# Appendix: Lewis–Riesenfeld evolution with an imperfect invariant

## Where invariance enters

Let $H(t)$ and $I(t)$ be Hermitian, and let $I$ have discrete, nondegenerate eigenvalues $\lambda_n$ with a complete, differentiable, orthonormal set of eigenvectors $\phi_n$. Define

$$R=\partial_tI+\frac{[I,H]}{i\hbar},\qquad K_{mn}=\langle\phi_m|i\hbar\partial_t-H|\phi_n\rangle .$$

The assumption examined is $R=0$. Differentiating $I\phi_n=\lambda_n\phi_n$ and projecting on $\phi_m$ gives

$$i\hbar R_{mn}=i\hbar\dot\lambda_n\delta_{mn}+(\lambda_n-\lambda_m)K_{mn}.$$

Insert $\psi=\sum_nc_ne^{ia_n}\phi_n$, with $\hbar\dot a_n=K_{nn}$ and $a_n(0)=0$, into the Schrödinger equation. Eliminating the off-diagonal $K_{mn}$ yields

$$\dot\lambda_n=R_{nn},\qquad \dot c_m=\sum_{n\ne m}\frac{R_{mn}}{\lambda_m-\lambda_n}e^{i(a_n-a_m)}c_n. \tag{1}$$

The assumption enters here: $R=0$ makes every $\lambda_n$ and $c_n$ constant, which is the Lewis–Riesenfeld theorem. For $R\neq0$ and $c_n(t_0)=\delta_{nk}$, one iteration gives the first correction,

$$c_m(t)\simeq\int_{t_0}^{t}\frac{R_{mk}}{\lambda_m-\lambda_k}e^{i(a_k-a_m)}\,dt',\qquad m\ne k. \tag{2}$$

## A chirped donor spin

Model the electron of a phosphorus donor in silicon as a spin $\mathbf J=\boldsymbol\sigma/2$ without relaxation, its Larmor frequency $\omega_0$ including a static hyperfine field. For $H=\hbar\boldsymbol\Omega\cdot\mathbf J$ and $I=\mathbf n\cdot\mathbf J$ with unit vector $\mathbf n$, the eigenvalues are $\lambda_\pm=\pm1/2$ and

$$R=(\dot{\mathbf n}-\boldsymbol\Omega\times\mathbf n)\cdot\mathbf J.$$

Apply a circularly polarized pulse of frequency $\omega_0+(b/\tau)\tanh u$, where $u=t/\tau$ and $b$ measures the chirp. In the frame rotating with the drive, choose

$$\boldsymbol\Omega=\frac1\tau\left(\sqrt{1+b^2}\operatorname{sech}u,\;0,\;-b\tanh u\right).$$

Then $\dot{\mathbf n}=\boldsymbol\Omega\times\mathbf n$ is solved by the vector with polar angle $\theta$ and constant azimuth $\beta$ given by

$$\cos\theta=-\tanh u,\qquad e^{i\beta}=\frac{b-i}{\sqrt{1+b^2}}.$$

It runs from $+\hat{\mathbf z}$ to $-\hat{\mathbf z}$, so an initially up spin is fully inverted. Along the way $\boldsymbol\Omega\cdot\mathbf n=b/\tau$.

Now add a static field offset $\Delta B$ along $\hat{\mathbf z}$, keeping the same $I$. With $\eta=g\mu_B\Delta B\,\tau/\hbar$, the residual is $R=-(\eta/\tau)(\hat{\mathbf z}\times\mathbf n)\cdot\mathbf J$. The eigenvectors

$$\phi_+=\begin{pmatrix}\cos\frac\theta2\\ e^{i\beta}\sin\frac\theta2\end{pmatrix},\qquad \phi_-=\begin{pmatrix}-e^{-i\beta}\sin\frac\theta2\\ \cos\frac\theta2\end{pmatrix}$$

have $\langle\phi_\pm|\dot\phi_\pm\rangle=0$ and give

$$R_{-+}=-\frac{i\eta}{2\tau}e^{i\beta}\operatorname{sech}u,\qquad a_+-a_-=-bu+\eta\ln\cosh u.$$

For $c_+(-\infty)=1$, Eq. (2) to first order in $\eta$ becomes

$$c_-^{(1)}=\frac{i\eta}{2}e^{i\beta}\int_{-\infty}^{\infty}e^{-ibu}\operatorname{sech}u\,du=\frac{i\pi\eta}{2}e^{i\beta}\operatorname{sech}\frac{\pi b}{2}.$$

The probability of failed inversion, $P=|c_-(\infty)|^2$, is therefore at leading order

$$P\simeq\left(\frac{\pi\eta}{2}\right)^2\operatorname{sech}^2\frac{\pi b}{2}. \tag{3}$$

To bound the remainder, put $s(u)=\frac{|\eta|}{2}\int_{-\infty}^u\operatorname{sech}u'\,du'$. Equation (1) and $|c_+|\le1$ imply $|c_-|\le s$, hence $|c_+-1|\le s^2/2$. The omitted phase factor differs from unity by at most $|\eta|\ln\cosh u$, and $\int_{-\infty}^\infty\operatorname{sech}u\,\ln\cosh u\,du=\pi\ln2$. Together these give

$$\left|c_-(\infty)-c_-^{(1)}\right|\le\frac{\pi\ln2}{2}\eta^2+\frac16\left(\frac{\pi|\eta|}{2}\right)^3. \tag{4}$$

## Size of the correction

Assume the model parameters $g$ = 2, $\tau$ = 100 ns, $b$ = 2 and $\Delta B$ = 1 µT. The drive then sweeps over ±3.18 MHz with a peak field $\hbar\sqrt{1+b^2}/(g\mu_B\tau)$ of 127 µT, and $\eta$ = 0.0176.

Equation (3) gives the model a failure probability of 5.68 × 10⁻⁶, and Eq. (4) confines the full value between 4.2 × 10⁻⁶ and 7.4 × 10⁻⁶. An unchirped pulse ($b=0$) with the same $\tau$ gives 7.63 × 10⁻⁴ at leading order. The chirp thus suppresses the leading error by a factor of 134, at the cost of a peak field 2.24 times as large.

The bounds from Eq. (4) lie close to the leading-order $P$ at small chirp and spread apart on the logarithmic scale as $b$ grows. The figure shows them with Eq. (3) against $b$ at fixed $\eta$ = 0.0176, with the model pulse marked at $b$ = 2. They separate because the first-order amplitude falls as $\operatorname{sech}(\pi b/2)$ while the bound on its remainder stays at 3.40 × 10⁻⁴, so Eq. (4) guarantees less relative accuracy for a stronger chirp.

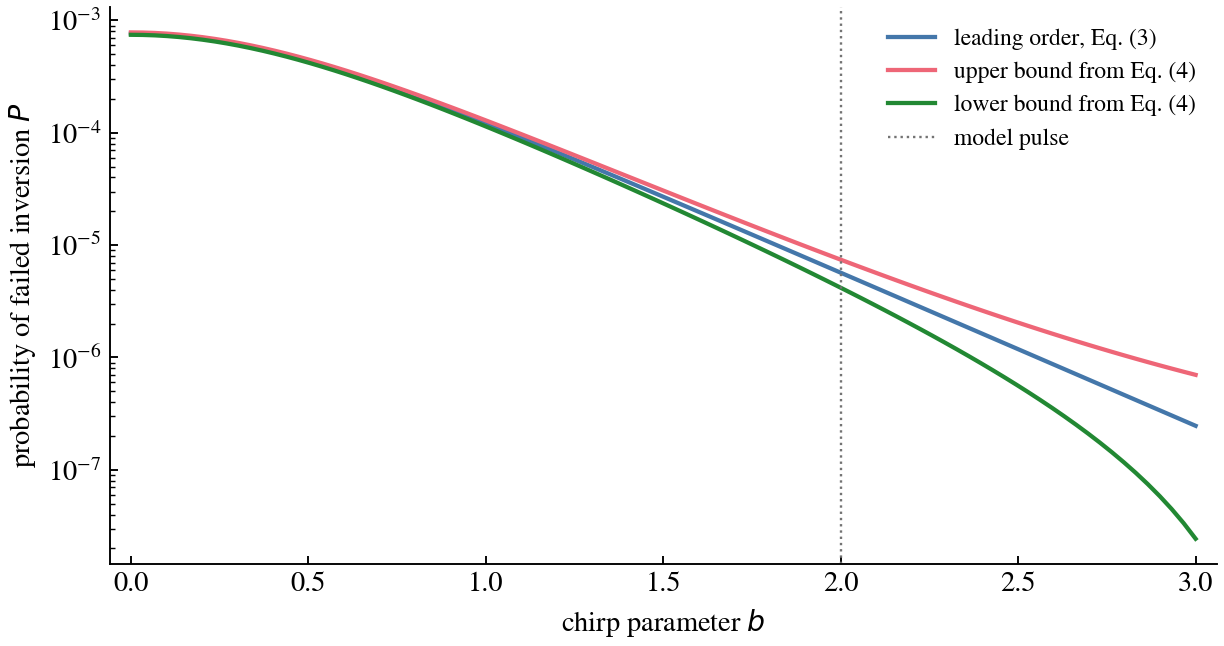

